# Mott hopping law for a two-dimensional dichalcogenide channel

## Question

A monolayer MoS₂ channel on SiO₂ is modelled at low gate bias as a plane of localised electron sites. The Fermi level $E_F$ lies among these sites. Show by two different methods that the conductivity follows

$$
\sigma=\sigma_0\exp\left[-\left(\frac{T_0}{T}\right)^{1/3}\right],\qquad
T_0=\frac{27}{\pi k_B g_F\xi^2},
$$

where $\sigma_0$ varies at most as a power of $T$ at low temperature. State what each method assumes, and evaluate the law for the model parameters given in part (d).

**Marks:** (a) 6, (b) 8, (c) 3, (d) 3.

## Conventions and common model

- $g_F$ is the number of localised sites per unit area and unit energy. It is independent of energy, and each site holds at most one electron.
- $\xi$ is the localisation length of the amplitude, $|\psi|\propto e^{-r/\xi}$. The tunnelling probability over a distance $R$ therefore carries the factor $e^{-2R/\xi}$.
- A hop of length $R$ that climbs an energy $W$ has the rate
$$
\Gamma=\Gamma_0\exp\left(-\frac{2R}{\xi}-\frac{W}{k_BT}\right),
$$
with $\Gamma_0$ independent of $T$, $R$ and $W$.

**Energy of a hop.** A disc of radius $R$ contains $\pi R^2g_F$ sites per unit energy, so the mean spacing of their levels is the inverse of this number. The one-hop estimate sets the energy climbed from $E_F$ equal to this spacing:

$$
W(R)=\frac{1}{\pi g_FR^2}.
$$

A longer hop thus costs more in tunnelling and less in energy.

**From rate to conductivity.** For isotropic, uncorrelated hops in a plane, one hop length contributes $D=R^2\Gamma/4$ to the diffusion coefficient. A constant density of states gives $\partial n/\partial\mu=g_F$, and the Einstein relation in linear response reads $\sigma=e^2g_FD$.

**Scaled variables.** Let

$$
x=\frac{R}{\xi},\qquad
q=\frac{1}{\pi g_Fk_BT\xi^2},\qquad
z=q^{1/3},\qquad
\sigma_s=\frac{e^2g_F\Gamma_0\xi^2}{4}.
$$

The rate becomes $\Gamma=\Gamma_0\exp(-2x-q/x^2)$. The scale $\sigma_s$ does not depend on temperature. From the definition of $T_0$,

$$
3z=\left(\frac{27}{\pi g_Fk_BT\xi^2}\right)^{1/3}=\left(\frac{T_0}{T}\right)^{1/3}.
$$

Each method must therefore produce the exponential $e^{-3z}$.

## (a) First derivation: the optimum hop

Here a single hop length carries the current, namely the one with the largest rate. It minimises

$$
f(R)=\frac{2R}{\xi}+\frac{1}{\pi g_Fk_BT\,R^2}.
$$

The first derivative vanishes when

$$
f'(R)=\frac{2}{\xi}-\frac{2}{\pi g_Fk_BT\,R^3}=0
\quad\Longrightarrow\quad
R_*=\left(\frac{\xi}{\pi g_Fk_BT}\right)^{1/3}=\xi z .
$$

The second derivative, $f''(R)=6/(\pi g_Fk_BT\,R^4)$, is positive for every $R>0$. The stationary point is therefore the global minimum. **[3 marks]**

At this point the two parts of the exponent are

$$
\frac{2R_*}{\xi}=2z,\qquad
\frac{W(R_*)}{k_BT}=\frac{q}{z^2}=z .
$$

Tunnelling supplies two thirds of the exponent and thermal activation one third. Their sum is

$$
f(R_*)=3z=\left(\frac{T_0}{T}\right)^{1/3}.
$$

Inserting $R_*$ into the diffusion coefficient and the Einstein relation gives

$$
\sigma_1=\sigma_s z^2e^{-3z}
=\sigma_s z^2\exp\left[-\left(\frac{T_0}{T}\right)^{1/3}\right].
$$

Since $z\propto T^{-1/3}$, the prefactor varies as $T^{-2/3}$. This is the required law. **[3 marks]**

## (b) Second derivation: the sum over all hop lengths

Here no hop length is selected. Channels of all lengths act in parallel, with equal weight $dR/\xi=dx$, and their contributions to $D$ add. Hence

$$
\sigma_2=\sigma_s M,\qquad
M=\int_0^\infty x^2E\,dx,\qquad
E=\exp\left(-2x-\frac{q}{x^2}\right).
$$

The temperature dependence follows from a differential equation for $M$.

**Step 1: the equation in $q$.** Define $K_n=\int_0^\infty x^nE\,dx$, so that $M=K_2$. For $q>0$ the integrals may be differentiated under the integral sign. With a prime for $d/dq$,

$$
K_n'=-K_{n-2},\qquad K_0=-M'.
$$

The functions $x^2E$ and $xE$ vanish at both ends of the range, so the integrals of their $x$-derivatives are zero:

$$
2K_1-2K_2+2qK_{-1}=0,\qquad
K_0-2K_1+2qK_{-2}=0 .
$$

Since $K_{-1}=-K_1'$ and $K_{-2}=-K_0'$, these relations become

$$
M=K_1-qK_1',\qquad
K_1=\tfrac12K_0-qK_0'=-\tfrac12M'+qM''.
$$

Differentiating the second relation gives $K_1'=\tfrac12M''+qM'''$. Substitution into the first gives

$$
q^2M'''-\tfrac12qM''+\tfrac12M'+M=0 .
$$

**[3 marks]**

**Step 2: the equation in $z$.** With $q=z^3$, the chain rule gives $d/dq=(3z^2)^{-1}d/dz$. Applying it three times and multiplying the equation by 27 yields

$$
\frac{d^3M}{dz^3}-\frac{15}{2z}\frac{d^2M}{dz^2}
+\frac{35}{2z^2}\frac{dM}{dz}+27M=0 .
$$

**[1 mark]**

**Step 3: behaviour at large $z$.** Low temperature means large $z$. Insert the trial function $z^be^{rz}$ and divide by it. The terms of order $z^0$ and $z^{-1}$ require

$$
r^3+27=0,\qquad
3r^2b-\tfrac{15}{2}r^2=0 .
$$

The solutions are

$$
r=-3,\qquad r=3e^{\pm i\pi/3},\qquad b=\tfrac52 .
$$

With $b=\tfrac52$, the remainder after division is $-35r/(4z^2)+35/(2z^3)$, which vanishes as $z\to\infty$.

The coefficients of the equation are polynomials in $1/z$, and the three rates $r$ are distinct. The theorem on asymptotic solutions at an irregular singular point then supplies three independent solutions of the form $z^{5/2}e^{rz}[1+O(1/z)]$. **[2 marks]**

**Step 4: selection of the solution.** Since $0<E<e^{-2x}$,

$$
0<M<\int_0^\infty x^2e^{-2x}dx=\tfrac14 .
$$

The rates $3e^{\pm i\pi/3}$ have real part $\tfrac32$. Any nonzero real combination of their two solutions oscillates with an amplitude growing as $z^{5/2}e^{3z/2}$, which violates the bound. Their coefficients are therefore zero. The remaining solution gives

$$
M=C\,z^{5/2}e^{-3z}\left[1+O(1/z)\right],\qquad C>0,
$$

where $C$ is positive because $M$ is positive. Therefore

$$
\sigma_2=\sigma_s C\,z^{5/2}
\exp\left[-\left(\frac{T_0}{T}\right)^{1/3}\right]\left[1+O(1/z)\right].
$$

The leading prefactor varies as $T^{-5/6}$. The exponential, including the factor 27 in $T_0$, agrees with part (a). **[2 marks]**

**Common result.** Both methods give

$$
\lim_{T\to0}\frac{\ln(\sigma/\sigma_s)}{(T_0/T)^{1/3}}=-1,
$$

because $\ln z/z\to0$. If the prefactor is held constant over a temperature interval, the law reads $\sigma\propto\exp[-(T_0/T)^{1/3}]$ there.

The common limit of the two methods appears when $\ln(\sigma/\sigma_s)$ is plotted against $(T_0/T)^{1/3}$, with $\sigma_1$ from the optimum hop and $\sigma_2$ from direct integration of $M$; in these scaled variables no other parameter remains. Both curves lie above the line of the exponential alone, because their prefactors grow on cooling, and their slopes approach its slope of −1 towards the right.

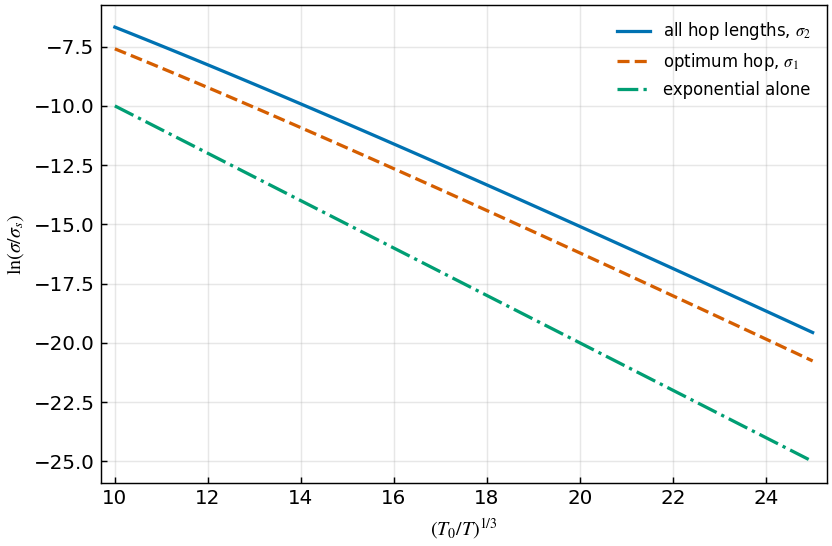

## (c) What each route assumes

**Both routes** assume

- a constant density of states $g_F$ and one localisation length $\xi$;
- isotropic, uncorrelated hops in a plane, in linear response;
- a rate prefactor $\Gamma_0$ independent of $T$, $R$ and $W$;
- the one-hop estimate $\pi R^2g_FW=1$.

The last premise fixes the number in $T_0$. If the criterion is $\pi R^2g_FW=\nu$ instead, with a constant $\nu$, then $W$ and $q$ are multiplied by $\nu$, and

$$
T_0=\frac{27\nu}{\pi k_Bg_F\xi^2}.
$$

The exponent $1/3$ is unchanged. **[1 mark]**

**The first route** further assumes that the hop with the largest rate alone sets the diffusion coefficient. Under this premise, $\sigma_1$ holds at every temperature of the model. **[1 mark]**

**The second route** replaces that selection by parallel channels of all lengths, with equal weight per interval of $R/\xi$. It uses $W(R)$ at every $R>0$. Its exponential law is the asymptotic form for $z\to\infty$, that is, for $T/T_0\to0$. **[1 mark]**

The routes differ in how they treat the hop lengths: the first selects one length, and the second integrates over all of them. They share the rate law, the energy estimate, the diffusion formula $D=R^2\Gamma/4$ for one hop length and the Einstein relation.

## (d) Numerical evaluation

Take an assumed density of states $g_F=$ 10¹³ eV⁻¹ cm⁻² and an assumed localisation length $\xi=$ 2 nm. The results below belong to this model channel. The characteristic temperature is

$T_0=$ 2.49 × 10⁵ K.

The optimum hop follows from $R_*=\xi z$ and $W_*=k_BTz$:

| $T$ (K) | $(T_0/T)^{1/3}$ | $R_*$ (nm) | $W_*$ (meV) |
|---:|---:|---:|---:|
| 50 | 17.1 | 11.4 | 24.5 |
| 100 | 13.6 | 9.04 | 39.0 |
| 200 | 10.8 | 7.18 | 61.8 |

On cooling, the optimum hop becomes longer as $T^{-1/3}$, and its energy falls as $T^{2/3}$. **[2 marks]**

With a constant prefactor, the local activation energy is

$$
-\frac{d\ln\sigma}{d(1/k_BT)}
=\frac{k_BT}{3}\left(\frac{T_0}{T}\right)^{1/3}=W_* .
$$

The last column is therefore also the local slope of an Arrhenius plot. Between 100 K and 50 K, the exponential factor falls by a factor of 33.9.

At 100 K the full expressions, including their prefactors, give $\ln(\sigma_1/\sigma_s)=$ −10.5 and $\ln(\sigma_2/\sigma_s)=$ −9.55. The second value comes from direct integration of $M$. The difference between the two values reflects the different treatment of hop lengths, while both routes have the same $T_0$. **[1 mark]**